Yes, you can get the valley splitting $\Delta$ from these curves, even though neither panel has an energy axis. You need only the two corners of the solid line in (a) and the $g$ factor, which is 2 here.

The curves are for free electrons in a thin silicon inversion layer, with two valleys and a fixed splitting. Each spin–valley band has the same constant density of states. Take energies from the lowest band bottom, and let $E_Z=g\mu_BB$ be the Zeeman energy.

- **First corner, field $B_1$:** the spin-down band of the upper valley empties, so the Fermi level is at $E_{Z1}+\Delta$.
- **Second corner, field $B_2$:** the spin-down band of the lower valley empties, so the Fermi level is at $E_{Z2}$.

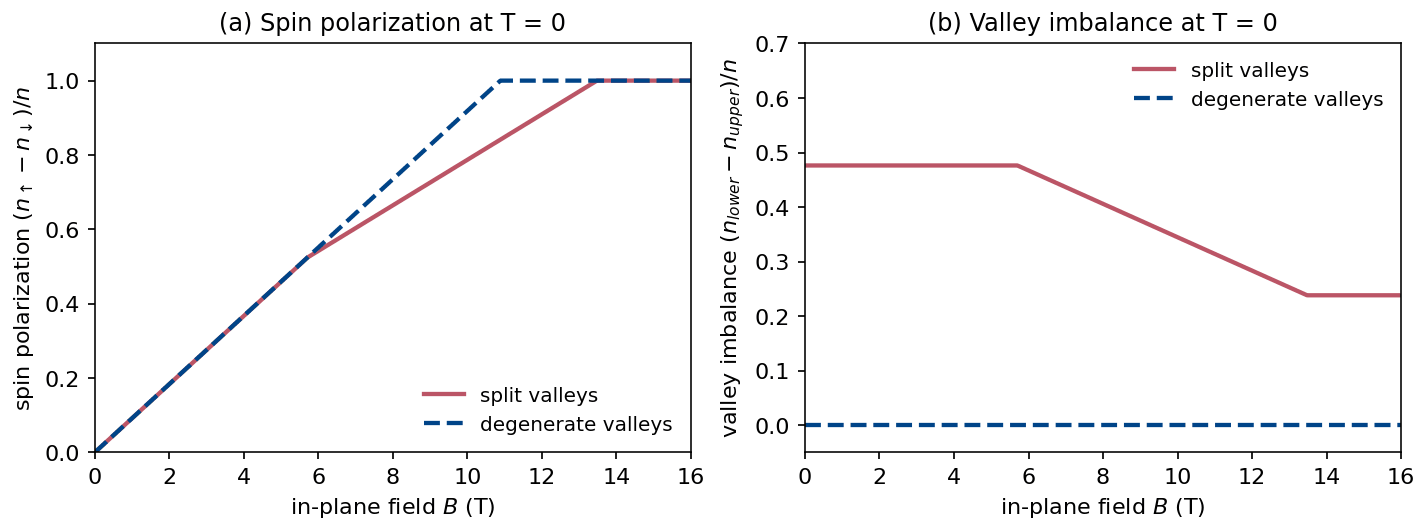

Between the corners three bands share the electrons, and the field lifts the bottom of only one of them relative to the other two. The Fermi level therefore rises by a third of the increase in $E_Z$:

$$E_{Z2}=E_{Z1}+\Delta+\tfrac13(E_{Z2}-E_{Z1})$$

$$\Delta=\tfrac23\,g\mu_B(B_2-B_1)$$

With $\mu_B=0.0579$ meV/T, the prefactor is 0.077 meV/T. Read off the two corners and multiply their spacing by that. You should land near 0.6 meV, and an error of 0.2 T in the spacing shifts the result by only about 0.015 meV. Neither the density nor the mass enters.

Panel (b) gives you an independent check. At zero field, the solid plateau has height $\Delta/E_p$, where $E_p$ is the Zeeman energy at which the *dashed* line in (a) saturates. Convert that field to meV, multiply by the plateau height, and compare. The right-hand plateau is half as high because only one spin is left to contribute to the imbalance.

Don't carry the $g=2$ conversion straight over to measured corners, though: at this density ($10^{11}\ \mathrm{cm^{-2}}$) interactions between the electrons are strong, and they can move the corners substantially.